Dear Ines,

Take an aluminium grain boundary that carries vacancies to a triple point from which they can neither continue nor disappear. Let $x\ge 0$ be the distance from the triple point into the boundary, $c(x,t)$ the vacancy concentration, $D$ the vacancy diffusivity along the boundary, and $v>0$ the speed of the vacancy drift towards $x=0$. Before the current is switched on at $t=0$, the concentration is $c_0$ everywhere. I shall show in two ways that the supersaturation at the triple point, $S(t)=c(0,t)/c_0$, is
\begin{equation}
S=(1+2\tau)\left(1+\operatorname{erf}\sqrt{\tau}\right)+2\sqrt{\frac{\tau}{\pi}}\,e^{-\tau},
\qquad \tau=\frac{v^2t}{4D}.
\label{eq:result}
\end{equation}
Its two limits are
\begin{equation}
S\simeq 1+2v\sqrt{\frac{t}{\pi D}}\quad(\tau\to 0),
\qquad
S\simeq 2+\frac{v^2t}{D}\quad(\tau\to\infty).
\label{eq:limits}
\end{equation}

\subsection*{The common problem}

Count the flux $J$ as positive in the direction of increasing $x$. Diffusion and drift together give
\begin{equation}
J=-D\frac{\partial c}{\partial x}-vc .
\end{equation}
Without sources or sinks, $\partial c/\partial t=-\partial J/\partial x$. The blocked triple point imposes $J(0,t)=0$, and far along the boundary $c$ stays at $c_0$. With constant $D$ and $v$, define
\begin{equation}
u=\frac{c}{c_0},\qquad \xi=\frac{vx}{2D},\qquad \tau=\frac{v^2t}{4D}.
\end{equation}
Subscripts $\xi$ and $\tau$ denote derivatives. The problem becomes
\begin{equation}
u_\tau=u_{\xi\xi}+2u_\xi,\qquad
u_\xi+2u=0\ \text{at}\ \xi=0,\qquad
u(\xi,0)=1,\qquad u(\infty,\tau)=1 .
\label{eq:problem}
\end{equation}
No parameter is left in it. Hence $S=u(0,\tau)$ depends on $v$, $D$ and $t$ through $\tau$ alone.

\subsection*{First derivation: Laplace transform in time}

Define the transform
\begin{equation}
U(\xi,p)=\int_0^\infty e^{-p\tau}u(\xi,\tau)\,d\tau,\qquad p>0 .
\end{equation}
The initial value $u=1$ turns the diffusion equation into
\begin{equation}
pU-1=U_{\xi\xi}+2U_\xi .
\end{equation}
A particular solution is $1/p$. The homogeneous solutions are $e^{-\lambda\xi}$ with $\lambda^2-2\lambda-p=0$, so $\lambda=1\pm\sqrt{1+p}$. The lower sign makes $\lambda$ negative and the solution grow with distance. The condition at infinity removes it, which leaves
\begin{equation}
U=\frac1p+A\,e^{-\lambda\xi},\qquad \lambda=1+\sqrt{1+p}.
\end{equation}
The blocking condition $U_\xi+2U=0$ at $\xi=0$ reads $(2-\lambda)A+2/p=0$. Therefore
\begin{equation}
A=\frac{2}{p(\lambda-2)}=\frac{2}{p\left(\sqrt{1+p}-1\right)}
=\frac{2\left(1+\sqrt{1+p}\right)}{p^2},
\end{equation}
where the last step multiplies numerator and denominator by $\sqrt{1+p}+1$. At the triple point,
\begin{equation}
U(0,p)=\frac1p+\frac{2}{p^2}+\frac{2\sqrt{1+p}}{p^2}.
\label{eq:transform}
\end{equation}

The first two terms are the transforms of $1$ and $2\tau$. For the third, write
\begin{equation}
\frac{\sqrt{1+p}}{p^2}=\frac{1+p}{p^2\sqrt{1+p}}
=\left(\frac1p+\frac1{p^2}\right)\frac{1}{\sqrt{1+p}} .
\end{equation}
The factor $1/\sqrt{1+p}$ is the transform of $e^{-\tau}/\sqrt{\pi\tau}$, and the bracket is the transform of $1+\tau$. By the convolution theorem the product is the transform of
\begin{equation}
K(\tau)=\int_0^\tau(1+\tau-y)\frac{e^{-y}}{\sqrt{\pi y}}\,dy .
\end{equation}
Two integrals are needed. The substitution $y=z^2$ gives the first, and integration by parts then gives the second:
\begin{equation}
\int_0^\tau\frac{e^{-y}}{\sqrt{\pi y}}\,dy=\operatorname{erf}\sqrt\tau,
\qquad
\int_0^\tau\sqrt{\frac{y}{\pi}}\,e^{-y}\,dy
=\frac12\operatorname{erf}\sqrt\tau-\sqrt{\frac\tau\pi}\,e^{-\tau}.
\end{equation}
It follows that
\begin{equation}
K(\tau)=\left(\tau+\frac12\right)\operatorname{erf}\sqrt\tau
+\sqrt{\frac\tau\pi}\,e^{-\tau}.
\end{equation}
The sum $S=1+2\left[\tau+K(\tau)\right]$ is the result \eqref{eq:result}.

For the early limit, $\operatorname{erf}\sqrt\tau\simeq2\sqrt{\tau/\pi}$. The error function and the last term of \eqref{eq:result} contribute equally, so $S\simeq1+4\sqrt{\tau/\pi}$. For the late limit, $\operatorname{erf}\sqrt\tau\to1$ with an exponentially small difference, so $S\simeq2+4\tau$. Inserting $\tau=v^2t/(4D)$ gives both forms in \eqref{eq:limits}.

The scaled time $\tau$ is varied in the plot, on logarithmic axes, which shows $S$ from \eqref{eq:result} together with its early and late laws; no other parameter needs to be fixed. The full result starts along the early law, rises above it, and joins the late law from below.

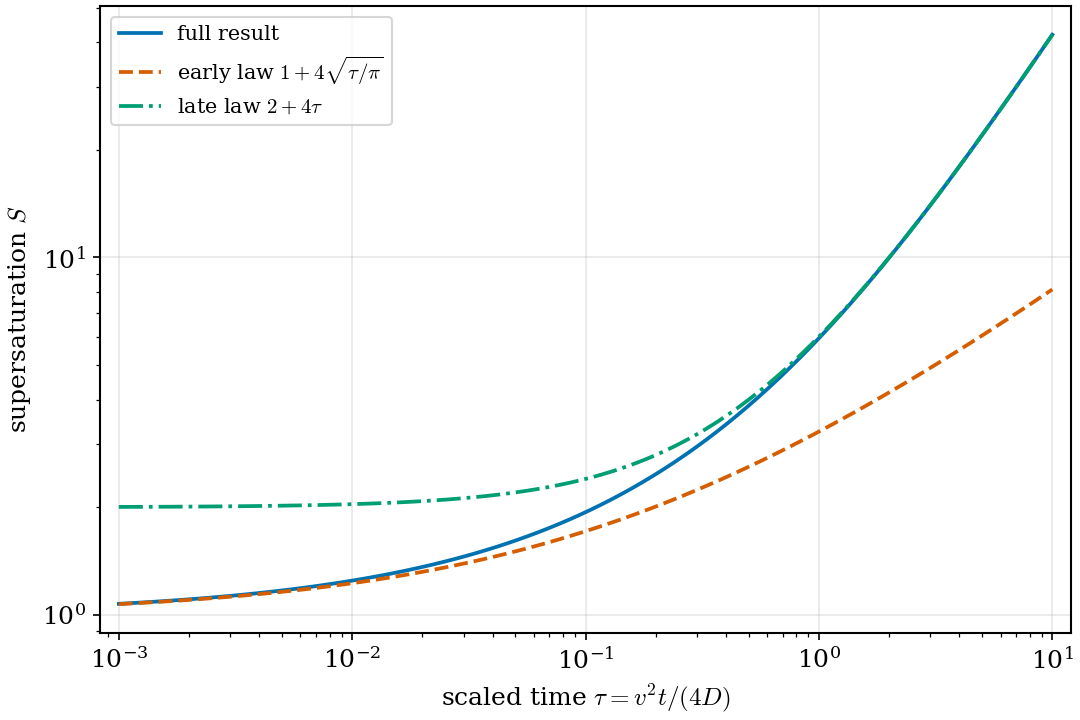

\subsection*{Second derivation: follow the flux and reflect it}

This route stays in real time and works with the flux instead of the concentration. Define
\begin{equation}
w=u_\xi+2u .
\end{equation}
The flux towards the triple point is $c_0vw/2$. The equation for $u$ in \eqref{eq:problem} is then
\begin{equation}
u_\tau=w_\xi .
\label{eq:continuity}
\end{equation}
Differentiating $w$ with respect to $\tau$ and using \eqref{eq:continuity} gives $w_\tau=w_{\xi\xi}+2w_\xi$. The flux thus obeys the same equation as the concentration, but with a simpler condition at the triple point:
\begin{equation}
w(0,\tau)=0,\qquad w(\xi,0)=2\quad(\xi>0).
\end{equation}

The drift term is removed by $w=2e^{-\xi-\tau}h$. Substitution yields
\begin{equation}
h_\tau=h_{\xi\xi},\qquad h(0,\tau)=0,\qquad h(\xi,0)=e^{\xi}.
\end{equation}
Extend the initial value to negative $\xi$ as an odd function. The solution on the whole line then remains odd and vanishes at $\xi=0$. With the heat kernel,
\begin{equation}
h=\int_0^\infty\frac{e^{-(\xi-\eta)^2/4\tau}-e^{-(\xi+\eta)^2/4\tau}}{\sqrt{4\pi\tau}}\,e^{\eta}\,d\eta .
\end{equation}
Completing the square in each exponent gives
\begin{equation}
h=\frac{e^{\tau}}{2}\left\{e^{\xi}\left[1+\operatorname{erf}\frac{2\tau+\xi}{2\sqrt\tau}\right]
-e^{-\xi}\left[1+\operatorname{erf}\frac{2\tau-\xi}{2\sqrt\tau}\right]\right\},
\end{equation}
and therefore
\begin{equation}
w=1+\operatorname{erf}\frac{2\tau+\xi}{2\sqrt\tau}
-e^{-2\xi}\left[1+\operatorname{erf}\frac{2\tau-\xi}{2\sqrt\tau}\right].
\label{eq:flux}
\end{equation}

By \eqref{eq:continuity}, the slope of this flux at the triple point is the rate at which vacancies accumulate there. Each error function contributes $e^{-\tau}/\sqrt{\pi\tau}$ to the slope, and the factor $e^{-2\xi}$ contributes the rest:
\begin{equation}
\frac{dS}{d\tau}=w_\xi(0,\tau)=\frac{2e^{-\tau}}{\sqrt{\pi\tau}}
+2\left(1+\operatorname{erf}\sqrt\tau\right).
\label{eq:rate}
\end{equation}
Now integrate from $S(0)=1$. The first term gives $2\operatorname{erf}\sqrt\tau$. Integration by parts of the second gives
\begin{equation}
2\int_0^\tau\left(1+\operatorname{erf}\sqrt y\right)dy
=2\tau\left(1+\operatorname{erf}\sqrt\tau\right)
-2\int_0^\tau\sqrt{\frac y\pi}\,e^{-y}\,dy .
\end{equation}
With $y=z^2$ and a further integration by parts, the last term, including its sign, equals $-\operatorname{erf}\sqrt\tau+2\sqrt{\tau/\pi}\,e^{-\tau}$. Adding the pieces,
\begin{equation}
S=1+2\operatorname{erf}\sqrt\tau+2\tau\left(1+\operatorname{erf}\sqrt\tau\right)
-\operatorname{erf}\sqrt\tau+2\sqrt{\frac\tau\pi}\,e^{-\tau},
\end{equation}
which is \eqref{eq:result} again.

The limits can be read from the rate. At early times $dS/d\tau\simeq2/\sqrt{\pi\tau}$, which integrates to $S-1\simeq4\sqrt{\tau/\pi}$. At late times the rate tends to 4. The constant term of the late law is the initial value of $S$ plus the accumulated excess of the rate over 4:
\begin{equation}
1+\int_0^\infty\left[\frac{2e^{-y}}{\sqrt{\pi y}}-2\operatorname{erfc}\sqrt y\right]dy
=1+2-1=2 .
\end{equation}

\subsection*{What each route assumes}

Both routes start from \eqref{eq:problem}. They share these premises: transport in one dimension, vacancies dilute enough for a linear equation, constant $D$ and $v$, a uniform initial concentration, an unlimited feeding boundary, an impermeable triple point, and no creation or annihilation of vacancies anywhere.

The Laplace route further assumes that $u$ has a transform for $p>0$ and that its transform stays bounded far from the triple point. It uses the uniqueness of the inverse transform for continuous functions. Constant coefficients in time are essential to the algebra, since the transform of a product $v(t)c$ is not the product of the transforms.

The flux route assumes that $u$ is smooth enough for $t>0$ to differentiate its equation once more in $\xi$. It also assumes that the flux stays bounded, which selects the heat-kernel solution. At the moment of switching on, the flux has its drift value at every $x>0$ but is zero at the triple point. The resulting rate diverges as $\tau^{-1/2}$, which is integrable, so $S$ still starts continuously from 1. If the current varied in time, the flux $\phi=D\,\partial c/\partial x+v(t)c$ would obey
\begin{equation}
\frac{\partial\phi}{\partial t}=D\frac{\partial^2\phi}{\partial x^2}
+v\frac{\partial\phi}{\partial x}+\frac{dv}{dt}\,c ,
\end{equation}
whose last term contains $c$, so that this equation does not involve the flux alone.

\subsection*{How the time depends on current and temperature}

Let $F$ be the magnitude of the electromigration force on a vacancy. For dilute vacancies the Einstein relation gives
\begin{equation}
v=\frac{DF}{k_BT},\qquad F=|Z^*|\,q_e\,\rho\,j,
\end{equation}
with effective charge number $Z^*$, elementary charge $q_e$, resistivity $\rho$ and current density $j$. The current direction is the one that drives vacancies to the triple point. The rate \eqref{eq:rate} is positive, so each threshold $S>1$ is reached at one value $\tau_S$. The corresponding time is
\begin{equation}
t_S=\frac{4D\tau_S}{v^2}
=4\tau_S\,\frac{(k_BT)^2}{D\,(Z^*q_e\rho j)^2}.
\label{eq:time}
\end{equation}
At fixed $Z^*\rho$ this is $t_S\propto T^2/(Dj^2)$. The scaling holds for every fixed $S>1$, in the early regime as well as the late one. For a large threshold the prefactor follows from the late law, $4\tau_S\simeq S-2$.

The late law errs in a known direction. From \eqref{eq:rate}, the difference $g=2+4\tau-S$ has the derivative
\begin{equation}
\frac{dg}{d\tau}=2\operatorname{erfc}\sqrt\tau-\frac{2e^{-\tau}}{\sqrt{\pi\tau}}<0 .
\end{equation}
The sign follows from $\int_z^\infty e^{-s^2}ds<\int_z^\infty(s/z)e^{-s^2}ds$. Since $g\to0$ at late times, $g$ is positive throughout. The late law therefore overestimates $S$ and underestimates the time to a given threshold. Here are the three expressions side by side:

\begin{center}
\begin{tabular}{cccc}
$\tau$ & $S$ from \eqref{eq:result} & $1+4\sqrt{\tau/\pi}$ & $2+4\tau$\\
\hline
0.01 & 1.25 & 1.23 & 2.04\\
0.1 & 1.94 & 1.71 & 2.40\\
1 & 5.94 & 3.26 & 6\\
4 & 18.0 & 5.51 & 18
\end{tabular}
\end{center}

\subsection*{A model boundary in numbers}

Consider a model boundary at 500 K with a current density of 10 mA/$\mu$m$^2$. I assume $D=$ 1 $\mu$m$^2$/s, $|Z^*|=$ 5 and $\rho=$ 40 n$\Omega\,$m. The times below belong to this model, not to a measured aluminium line.

The drift speed is 46.4 nm/s, and the length $D/v$ is 21.5 $\mu$m. For a threshold $S=$ 10, the root of \eqref{eq:result} is $\tau_S=$ 2.003, which gives $t_S=$ 3718 s. The late law gives 3713 s. Doubling the current density divides $t_S$ by 4.

The supply can be checked by counting vacancies. The flux vanishes at the triple point and equals $c_0v$ far away, so integrating the continuity equation gives
\begin{equation}
\int_0^\infty(c-c_0)\,dx=c_0vt .
\end{equation}
At $t_S$ the excess equals the initial content of 173 $\mu$m of boundary. The distant inflow has to deliver all of it, so the model requires this inflow to persist until $t_S$.

For the temperature dependence, let $D=D_0e^{-E/k_BT}$ with constant $D_0$ and $E$, and keep $S$, $j$ and $Z^*\rho$ fixed. Equation \eqref{eq:time} then gives
\begin{equation}
\frac{d\ln t_S}{d(1/k_BT)}=E-2k_BT .
\end{equation}
The local slope of an Arrhenius plot of $t_S$ is thus smaller than the migration energy by $2k_BT$. With an assumed $E=$ 0.6 eV, the slope at 500 K corresponds to 0.514 eV. Cooling the same model boundary to 400 K lengthens $t_S$ by a factor of 20.8. In this comparison the threshold is a fixed ratio to $c_0$. If your failure criterion is a fixed absolute concentration and $c_0$ changes with temperature, then $S$ changes too, and $\tau_S$ has to be found again from \eqref{eq:result} at each temperature.

Yours,

Tomas